# Detective quantum efficiency of an interline CCD pixel as a function of spatial frequency

## Problem

An interline CCD has square pixel cells of pitch $p=$ 5 µm. A uniform exposure gives a mean signal of $N=$ 100 electrons per pixel, and the read noise is $s=$ 8 electrons rms. The quantum efficiency is an assumed parameter of the model, $\eta=$ 0.6 electrons per incident photon.

The detector model has these premises:

- Photons arrive as a Poisson process.
- A microlens array gives each cell full fill. A photon that falls anywhere on a cell yields one collected electron in that cell with probability $\eta$, independently of all other photons; otherwise it yields none.
- Every charge packet is transferred completely through the shielded register. Dark charge, smear and cross-talk are zero.
- The response is linear. The read noise has zero mean, and it is independent of the signal and independent from pixel to pixel.

Find:

1. the detective quantum efficiency (DQE) along a pixel axis at zero frequency, at half the Nyquist frequency and at the Nyquist frequency;
2. its shot-noise limit at the Nyquist frequency;
3. the frequency at which the DQE is half its zero-frequency value;
4. the mean signal at which the DQE reaches a fraction $r=$ 0.9 of its shot-noise limit;
5. the number of pixels needed to detect a sinusoidal pattern of relative amplitude $m=$ 0.1 at the Nyquist frequency with a signal-to-noise ratio of $K=$ 5, and the area that an ideal photon counter needs for the same task.

## Conventions

The spatial frequency $f$ is in cycles per unit length, and the Nyquist frequency is $f_\mathrm{N}=1/(2p)$. Electrons and photons are counted, so $N$ and $s$ are pure numbers; the words "electrons" and "photons" say what is counted.

The test pattern is a photon fluence that varies along the pixel axis $x$:

$$q(x)=q_0\,[1+m\cos(2\pi f x+\varphi)],\qquad 0<m\le 1 .$$

The signal-to-noise ratio (SNR) is the change that the pattern causes in the mean of a linear statistic, divided by the standard deviation of that statistic under the uniform fluence $q_0$. The weights of the statistic are chosen for the largest SNR, with $f$ and $\varphi$ known. The squared SNR is then averaged over a uniformly distributed phase $\varphi$, which is written $\langle\cdot\rangle$.

The DQE compares the CCD with an ideal counter that registers the position of every incident photon on the same area:

$$\mathrm{DQE}(f)=\frac{\langle \mathrm{SNR}^2\rangle_\mathrm{CCD}}{\langle \mathrm{SNR}^2\rangle_\mathrm{ideal}} .$$

## Result

$$\boxed{\;\mathrm{DQE}(f)=\frac{\eta\,T^2(f)}{1+s^2/N},\qquad T(f)=\frac{\sin(\pi f p)}{\pi f p},\qquad T(0)=1\;}$$

In the shot-noise limit $s^2/N\to0$ the value at the Nyquist frequency is $4\eta/\pi^2$.

| Quantity | Value |
|---|---|
| DQE at $f=0$ | 0.366 |
| DQE at $f_\mathrm{N}/2=$ 50 cycles/mm | 0.297 |
| DQE at $f_\mathrm{N}=$ 100 cycles/mm | 0.148 |
| Shot-noise limit at $f_\mathrm{N}$ | 0.243 |
| Frequency of half the zero-frequency DQE | 88.6 cycles/mm |
| Signal for the fraction $r$ of the shot-noise limit | 576 electrons per pixel |
| CCD pixels for the detection task | 203 |
| Area of the ideal counter for the same task | 750 µm² |

The DQE values rest on the assumed $\eta$ and belong to the model detector.

## Derivation

### Mean charge in a pixel

Let pixel $n$ have its centre at $x_n$. Its mean charge is the fluence integrated over the cell, times $\eta$:

$$\bar k_n=\eta\,p\int_{x_n-p/2}^{x_n+p/2}q(x)\,dx .$$

The factor $p$ in front comes from the integration along the other axis, on which the pattern is constant. The uniform part gives

$$N=\eta\,q_0\,p^2 .$$

For the modulated part,

$$\frac1p\int_{x_n-p/2}^{x_n+p/2}\cos(2\pi f x+\varphi)\,dx
=\frac{\sin(2\pi f x_n+\varphi+\pi f p)-\sin(2\pi f x_n+\varphi-\pi f p)}{2\pi f p}.$$

The difference of sines equals $2\cos(2\pi f x_n+\varphi)\sin(\pi f p)$. Hence

$$\bar k_n=N\,[1+m\,T(f)\,c_n],\qquad c_n=\cos(2\pi f x_n+\varphi).$$

The pixel aperture therefore multiplies the amplitude of the pattern by $T(f)$.

### Noise of a pixel

Independent selection of Poisson events with probability $\eta$ leaves a Poisson process. Under uniform fluence the electron number in a pixel thus has mean $N$ and variance $N$. Counts in disjoint cells are independent. The read noise is independent of them and adds its variance, so that

$$\operatorname{var}k_n=N+s^2,\qquad \operatorname{cov}(k_n,k_{n'})=0\quad(n\ne n').$$

### Squared SNR of the CCD

Take a block of $M$ pixels and the statistic $S=\sum_n w_n k_n$. The pattern shifts its mean by $NmT\sum_n w_n c_n$, and the variance under uniform fluence is $(N+s^2)\sum_n w_n^2$. Therefore

$$\mathrm{SNR}^2=\frac{N^2m^2T^2\left(\sum_n w_nc_n\right)^2}{(N+s^2)\sum_n w_n^2}
\le\frac{N^2m^2T^2}{N+s^2}\sum_n c_n^2 .$$

The bound is the Cauchy–Schwarz inequality, and the weights $w_n=c_n$ reach it when the $c_n$ are not all zero. If they are all zero, both sides vanish. The phase average of each $c_n^2$ is $1/2$, at every frequency and for every pixel position. This gives

$$\langle\mathrm{SNR}^2\rangle_\mathrm{CCD}=\frac{M N^2m^2T^2}{2\,(N+s^2)} .$$

### Squared SNR of the ideal counter

The ideal counter covers the same area $A=Mp^2$. Its statistic is the sum of a weight $w(x,y)$ over the registered photon positions. By Campbell's theorem for a Poisson process, the variance of this sum under uniform fluence is $q_0\int_A w^2\,dA$. The pattern shifts the mean by $q_0m\int_A w\cos(2\pi f x+\varphi)\,dA$. The Cauchy–Schwarz inequality for integrals gives the largest value

$$\mathrm{SNR}^2=q_0m^2\int_A\cos^2(2\pi f x+\varphi)\,dA ,$$

and the phase average is

$$\langle\mathrm{SNR}^2\rangle_\mathrm{ideal}=\frac{q_0m^2A}{2}=\frac{M q_0p^2m^2}{2}.$$

### Ratio

The factors $M$, $m^2$ and $1/2$ cancel:

$$\mathrm{DQE}(f)=\frac{N^2T^2}{(N+s^2)\,q_0p^2}.$$

Substitution of $q_0p^2=N/\eta$ gives

$$\mathrm{DQE}(f)=\eta\,T^2\,\frac{N}{N+s^2}=\frac{\eta\,T^2(f)}{1+s^2/N},$$

which is the stated result. At $f_\mathrm{N}$ the argument of the sine is $\pi f_\mathrm{N}p=\pi/2$. Hence $T(f_\mathrm{N})=2/\pi$, and for $s^2/N\to0$ the DQE tends to $4\eta/\pi^2$.

## Why the signal falls and the noise does not

Define the noise power spectrum of the pixel values, for frequencies along the pixel axis, as

$$W(f)=p^2\sum_{j}C_j\,e^{-2\pi i f j p},$$

where $j$ runs over all pixel separations in the plane, $C_j$ is the covariance at that separation, and $jp$ stands for its component along $x$. The covariance at nonzero separation vanishes, so the spectrum is white:

$$W=p^2(N+s^2)=\text{4100 µm}^2 .$$

In these terms the DQE reads $N^2T^2/(q_0W)$.

The shot-noise part can also be followed through the aperture. Let a cell-sized aperture slide continuously over the electron pattern. Two aperture positions displaced by $x$ along the axis share the fraction $1-|x|/p$ of their area for $|x|\le p$, and the covariance of their counts is $N$ times the shared fraction. For displacements in both directions the fractions multiply. The Fourier transform of the triangle $1-|x|/p$ is $p\,T^2(f)$, so the spectrum before sampling is $Np^2T^2(f)$ along the axis.

Sampling at pitch $p$ adds the copies displaced by multiples of $1/p$. Copies displaced in the other direction vanish on the axis, because $T(l/p)=0$ for every nonzero integer $l$. The remaining copies add up to

$$Np^2\sum_{k=-\infty}^{\infty}T^2\!\left(f+\frac kp\right)
=Np^2\,\frac{\sin^2(\pi fp)}{\pi^2}\sum_{k=-\infty}^{\infty}\frac{1}{(fp+k)^2}=Np^2 ,$$

since the last sum equals $\pi^2/\sin^2(\pi fp)$ for non-integer $fp$. At integer $fp$ a single copy contributes, with $T^2=1$, and the total is again $Np^2$.

At $f_\mathrm{N}$ the copy $k=0$ supplies the fraction $4/\pi^2=$ 0.405 of the shot-noise power. The folded copies supply the other 0.595. With the copy $k=0$ alone and $s=0$, the factor $T^2$ would cancel between signal and noise, and the DQE would be $\eta$ wherever $T\ne0$. The fall of the shot-limited DQE with frequency is thus the effect of folded noise.

## Numerical solution

### 1. DQE at three frequencies

The Nyquist frequency is

$$f_\mathrm{N}=\frac{1}{2p}=\frac{1}{2\times \text{5 µm}}=\text{100 cycles/mm}.$$

The total variance is $N+s^2=$ 100 + 64 = 164 electrons², and the read-noise factor is

$$\frac{1}{1+s^2/N}=\text{0.610} .$$

The exposure behind the signal is $q_0p^2=N/\eta=$ 167 photons per pixel, or $q_0=$ 6.67 photons/µm².

| $f$ (cycles/mm) | $fp$ | $T$ | $T^2$ | DQE |
|---|---|---|---|---|
| 0 | 0 | 1 | 1 | 0.366 |
| 50 | 1/4 | 0.900 | 0.811 | 0.297 |
| 100 | 1/2 | 0.637 | 0.405 | 0.148 |

The last row is the product of quantum efficiency, aperture factor and read-noise factor: 0.6 × 0.405 × 0.610 = 0.148.

### 2. Shot-noise limit at the Nyquist frequency

With $s^2/N\to0$ the DQE at $f_\mathrm{N}$ is

$$\frac{4\eta}{\pi^2}=\text{0.243} .$$

The read noise lowers this to 0.148, by the same factor 0.610 that applies at every other frequency.

### 3. Frequency of half the zero-frequency DQE

The read-noise factor and $\eta$ cancel in the ratio to the zero-frequency value, which leaves

$$\left[\frac{\sin(\pi u)}{\pi u}\right]^2=\frac12,\qquad u=fp .$$

With $z=\pi u$, the derivative of $\sin z/z$ is $(z\cos z-\sin z)/z^2$. Its numerator is zero at $z=0$ and has the derivative $-z\sin z$, which is negative for $0<z<\pi$. So $T$ falls steadily from 1 to 0 on $0<u<1$, and the equation has one root there, $u=$ 0.4429. The frequency is

$$f=\frac{u}{p}=\text{88.6 cycles/mm},$$

which lies below $f_\mathrm{N}$.

### 4. Signal for a given fraction of the shot-noise limit

The fraction is the read-noise factor, so the condition is $N_r/(N_r+s^2)=r$. Solved for the signal,

$$N_r=\frac{r}{1-r}\,s^2=\text{576 electrons per pixel}.$$

At this signal the DQE at $f_\mathrm{N}$ is $4\eta r/\pi^2=$ 0.219.

The plot below shows the DQE from zero frequency to $f_\mathrm{N}$ for mean signals of 100 and 576 electrons per pixel at $s=$ 8, together with the shot-noise limit, all for $p=$ 5 µm and $\eta=$ 0.6. Read noise lowers the curve by the same factor at every frequency, so all three reach half their zero-frequency value at 88.6 cycles/mm.

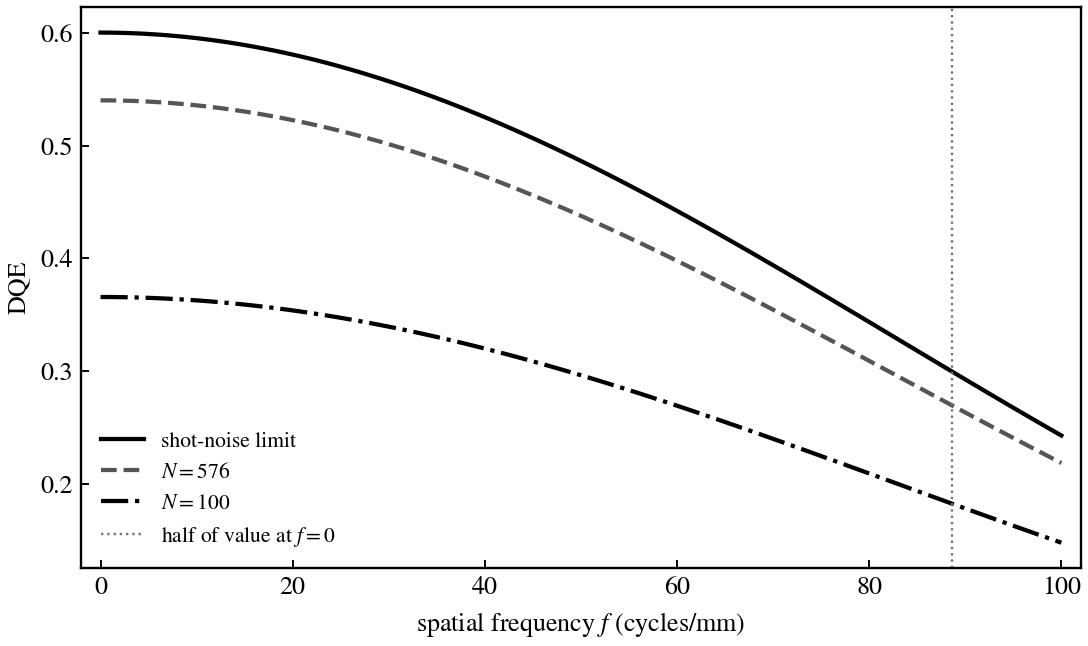

### 5. Detection of a pattern at the Nyquist frequency

The condition $\langle\mathrm{SNR}^2\rangle_\mathrm{CCD}\ge K^2$ gives

$$M\ge\frac{2K^2(N+s^2)}{N^2m^2T^2(f_\mathrm{N})}=\text{202.3} .$$

The smallest whole number is $M=$ 203 pixels, with an area $Mp^2=$ 5075 µm².

For the ideal counter the condition $q_0m^2A/2=K^2$ gives

$$A=\frac{2K^2}{q_0m^2}=\text{750 µm}^2 .$$

Before $M$ is rounded up, the ratio of the ideal counter's area to the CCD's area is 0.148. This equals the DQE at $f_\mathrm{N}$, because both squared SNRs are proportional to area.

The requirement holds for the phase average. With $x_n=np$, the pattern at $f_\mathrm{N}$ has $c_n=(-1)^n\cos\varphi$, so the squared SNR of the CCD at a given phase is $2\cos^2\varphi$ times its average. It is twice the average when the crests and troughs lie on pixel centres, and zero when they lie on pixel borders.